\section{Chlorine pairing on Si(100) dimers and the order of SiCl$_2$ desorption}

On a dimerised Si(100) surface, SiCl$_2$ can form where two chlorine atoms share a dimer. The desorption rate then follows the number of such pairs, and its order in coverage depends on how strongly the atoms pair. This section derives the pair fraction, the reaction order at any coverage, and the apparent activation energy.

\subsection{Premises and conventions}

\begin{enumerate}
\item Every surface silicon atom belongs to a dimer. A dimer has two equivalent sites, and each site holds at most one Cl atom. Chlorine is the only adsorbate.
\item The coverage $\theta$ is the fraction of occupied sites, with $0<\theta<1$.
\item One Cl atom on an otherwise empty dimer has energy $E_1$. Two Cl atoms on the same dimer have energy $2E_1-\varepsilon$. The pairing energy $\varepsilon\ge 0$ is therefore positive for attraction. Atoms on different dimers do not interact.
\item Each adsorbed atom contributes the same vibrational factor $q$, whether or not it is paired.
\item Cl atoms move between dimers fast enough to keep the pairs in equilibrium at the momentary coverage.
\item A doubly occupied dimer loses SiCl$_2$ with rate constant $k_d$. The silicon atoms left behind form dimers again, so the number of dimers stays constant. No chlorine arrives during desorption.
\end{enumerate}

Let $p$, $s$ and $z$ be the fractions of dimers with two, one and no Cl atoms. One desorption event removes two Cl atoms, and there are two sites per dimer. With $N$ dimers, the number of Cl atoms is $2N\theta$ and it falls at the rate $2Nk_dp$. Hence
\begin{equation}
-\frac{d\theta}{dt}=k_d\,p .
\label{eq:rate}
\end{equation}
The task is to find $p$ as a function of $\theta$.

\subsection{Step 1: count the dimers}

The three fractions add up to one, and the mean number of Cl atoms per dimer is $2\theta$:
\begin{equation}
p+s+z=1,\qquad 2p+s=2\theta .
\end{equation}
Solving for $s$ and $z$ gives
\begin{equation}
s=2(\theta-p),\qquad z=1-2\theta+p .
\label{eq:count}
\end{equation}
One unknown, $p$, remains. Equilibrium supplies the missing equation.

\subsection{Step 2: apply equilibrium}

Take one dimer and treat the rest of the surface as a reservoir of Cl atoms with chemical potential $\mu$ and temperature $T$. Define
\begin{equation}
\lambda=q\,e^{(\mu-E_1)/k_BT},\qquad K=e^{\varepsilon/k_BT}\ge 1 .
\end{equation}
The statistical weight of the empty dimer is $1$. A single atom can sit on either site, so single occupation has weight $2\lambda$. Double occupation has weight $K\lambda^2$. Dividing by the sum of the weights gives
\begin{equation}
z=\frac{1}{Z},\qquad s=\frac{2\lambda}{Z},\qquad p=\frac{K\lambda^2}{Z},\qquad Z=1+2\lambda+K\lambda^2 .
\end{equation}
The unknown $\lambda$ cancels in the combination
\begin{equation}
\frac{p\,z}{(s/2)^2}=K .
\end{equation}
Inserting \eqref{eq:count} yields the equation for the pair fraction:
\begin{equation}
p\,(1-2\theta+p)=e^{\varepsilon/k_BT}\,(\theta-p)^2 .
\label{eq:pair}
\end{equation}

\subsection{Step 3: solve for the pair fraction}

Let $w=\theta-p=s/2$. Then $1-2\theta+p=1-\theta-w$, and \eqref{eq:pair} becomes
\begin{equation}
(\theta-w)(1-\theta-w)=Kw^2 .
\end{equation}
Expanding the left side gives $\theta(1-\theta)-w+w^2$, so
\begin{equation}
(K-1)w^2+w-\theta(1-\theta)=0 .
\label{eq:w}
\end{equation}
For $K>1$ the product of the two roots is negative. Since $w=s/2$ cannot be negative, the positive root applies. Written so that it also covers $K=1$, it is
\begin{equation}
w=\frac{2\theta(1-\theta)}{1+B},\qquad B=\sqrt{1+4(K-1)\theta(1-\theta)} .
\label{eq:B}
\end{equation}
The pair fraction follows from $p=\theta-w$:
\begin{equation}
p=\theta\,\frac{B-1+2\theta}{B+1} .
\label{eq:p}
\end{equation}
Without pairing energy, $K=1$ and $B=1$, which gives $p=\theta^2$, the result for randomly placed atoms.

\subsection{Step 4: find the reaction order}

Define the local order $n$ as the slope of the logarithm of the rate against the logarithm of coverage at fixed temperature. Since $k_d$ does not depend on $\theta$,
\begin{equation}
n=\frac{d\ln p}{d\ln\theta}=\frac{\theta}{p}\frac{dp}{d\theta} .
\end{equation}
Differentiating \eqref{eq:w} with respect to $\theta$ gives
\begin{equation}
\bigl[2(K-1)w+1\bigr]\frac{dw}{d\theta}=1-2\theta .
\end{equation}
The root formula of the quadratic equation shows that the bracket equals $B$. Therefore
\begin{equation}
\frac{dp}{d\theta}=1-\frac{1-2\theta}{B}=\frac{B-1+2\theta}{B} .
\end{equation}
Dividing by $p/\theta$ from \eqref{eq:p} cancels the factor $B-1+2\theta$ and leaves
\begin{equation}
n=1+\frac{1}{B}=1+\frac{1}{\sqrt{1+4(K-1)\theta(1-\theta)}} .
\label{eq:order}
\end{equation}
The order thus lies between one and two. It depends on pairing energy, temperature and coverage through the single quantity $(K-1)\theta(1-\theta)$.

\subsection{Step 5: take the two limits}

\paragraph{Weak pairing, $K\theta\ll 1$.} Because $K\ge 1$, this condition also implies $\theta\ll 1$. From \eqref{eq:B}, $B^2\le 1+4\theta K$, hence $B\le 1+2\theta K$ and
\begin{equation}
0\le 2-n=\frac{B-1}{B}\le 2\theta K .
\end{equation}
The order approaches two. To find the prefactor, use $B-1=(B^2-1)/(B+1)$ in \eqref{eq:p}:
\begin{equation}
\frac{p}{\theta^2}=\frac{4(K-1)(1-\theta)}{(1+B)^2}+\frac{2}{1+B} .
\end{equation}
With $\theta\to 0$ and $B\to 1$ the right side tends to $(K-1)+1=K$. The rate law is
\begin{equation}
-\frac{d\theta}{dt}\simeq k_dK\theta^2 .
\end{equation}
Most Cl atoms are alone in this limit, and two of them must meet before SiCl$_2$ can leave.

\paragraph{Strong pairing, $K\theta\gg 1$.} Since $p\le\theta$, the left side of \eqref{eq:pair} is at most $\theta(1-\theta)$. Hence
\begin{equation}
0\le 1-\frac{p}{\theta}\le\sqrt{\frac{1-\theta}{K\theta}} .
\end{equation}
The pair fraction approaches the coverage, and
\begin{equation}
-\frac{d\theta}{dt}\simeq k_d\theta .
\end{equation}
Nearly all Cl atoms are already paired.

The local order needs one more condition. By \eqref{eq:order}, $n$ approaches one when $K\theta(1-\theta)\gg 1$. For $\theta\le 1/2$ this is the same requirement as $K\theta\gg 1$, because $1-\theta$ is then at least one half. As $\theta\to 1$ at fixed $K$, however, $B\to 1$ and $n\to 2$. The few remaining vacancies then sit on separate dimers, and each of them breaks one pair. The rate still has a value close to $k_d\theta$, but its slope against $\theta$ approaches $2k_d$.

\paragraph{Midpoint of the change.} The order equals $3/2$ when $B=2$, that is, when $4(K-1)\theta(1-\theta)=3$. For $K\ge 4$ the lower of the two solutions is
\begin{equation}
\theta_c=\frac{1}{2}\left[1-\sqrt{1-\frac{3}{K-1}}\,\right] .
\label{eq:mid}
\end{equation}
For $K\gg 1$ this tends to $K\theta_c=3/4$. The lowest order at a given temperature occurs at $\theta=1/2$, where $\theta(1-\theta)$ is largest and $B=\sqrt K$. It is $1+1/\sqrt K$.

\subsection{Step 6: find the apparent activation energy}

Let $k_d=\nu\,e^{-E_d/k_BT}$ with $\nu$, $E_d$ and $\varepsilon$ independent of temperature. The apparent activation energy at fixed coverage is
\begin{equation}
E_{\mathrm{app}}=-\left.\frac{\partial\ln(k_dp)}{\partial(1/k_BT)}\right|_{\theta}
=E_d-\varepsilon\left.\frac{\partial\ln p}{\partial\ln K}\right|_{\theta},
\end{equation}
because $\ln K=\varepsilon/k_BT$. Differentiating \eqref{eq:w} with respect to $K$ gives $w^2+B\,\partial w/\partial K=0$, so $\partial p/\partial K=w^2/B$. Equation \eqref{eq:pair} reads $Kw^2=pz$. Combining the two,
\begin{equation}
\frac{\partial\ln p}{\partial\ln K}=\frac{Kw^2}{pB}=\frac{z}{B},
\qquad
E_{\mathrm{app}}=E_d-\varepsilon\,\frac{1-2\theta+p}{B} .
\label{eq:Eapp}
\end{equation}
For $K\theta\ll 1$ both $z$ and $B$ tend to one, and $E_{\mathrm{app}}\to E_d-\varepsilon$. For $K\theta\gg 1$ the ratio $z/B$ tends to zero: $z\le 1-\theta$ and $B\ge 2\sqrt{(K-1)\theta(1-\theta)}$ together give $z/B\le\tfrac12\sqrt{(1-\theta)/[(K-1)\theta]}$. Then $E_{\mathrm{app}}\to E_d$. The change of order is thus accompanied by a rise of the apparent activation energy by $\varepsilon$.

\subsection{Numerical illustration: Cl on Si(100) at 900 K}

Take a model surface with an assumed pairing energy $\varepsilon=0.3$ eV. The results below belong to this model. At 900 K the pairing factor is
\begin{equation}
K=e^{\varepsilon/k_BT}=47.9 .
\end{equation}
Equations \eqref{eq:p}, \eqref{eq:order} and \eqref{eq:Eapp} give the following values at four chosen coverages.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $K\theta$ & $p$ & $n$ & $E_d-E_{\mathrm{app}}$ (eV)\\
\hline
0.001 & 0.0479 & 4.38 × 10⁻⁵ & 1.92 & 0.275\\
0.01 & 0.479 & 0.00264 & 1.59 & 0.174\\
0.1 & 4.79 & 0.0656 & 1.24 & 0.0614\\
0.5 & 23.9 & 0.437 & 1.14 & 0.0189\\
\hline
\end{tabular}
\end{center}

From \eqref{eq:mid}, the order passes through $3/2$ at $\theta_c=0.0163$, between the second and third rows. When the coverage falls from 0.1 to 0.01, the desorption rate falls by a factor of 24.8. A first-order law would give a factor of 10 and a second-order law a factor of 100. A straight line through these two points on a log--log plot has the slope 1.40, which lies between the local orders at its ends. At half coverage the order reaches its minimum for this temperature, 1.14.

The coverage $\theta$ is varied in the plot of the pair fraction $p$, with the temperature held at 900 K and the pairing energy at 0.3 eV. At low coverage the full result follows the second-order limit $K\theta^2$, and at high coverage it approaches the first-order limit $\theta$. Where the two limiting lines cross, it runs below both and changes gradually from one to the other.

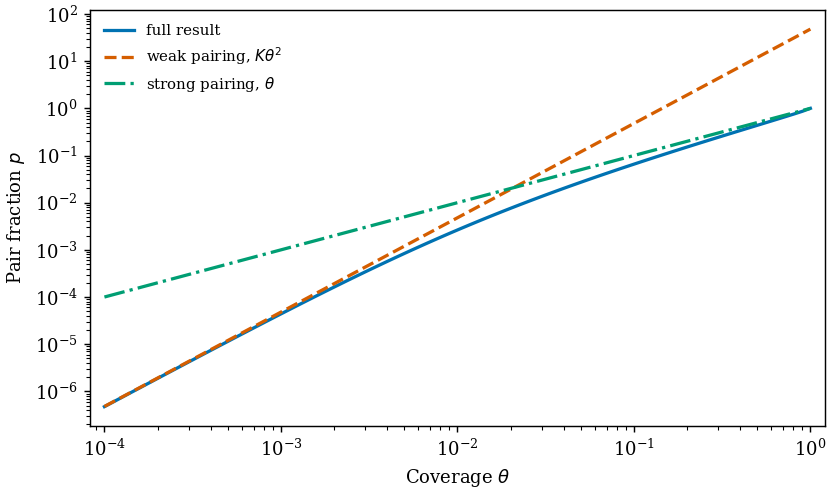

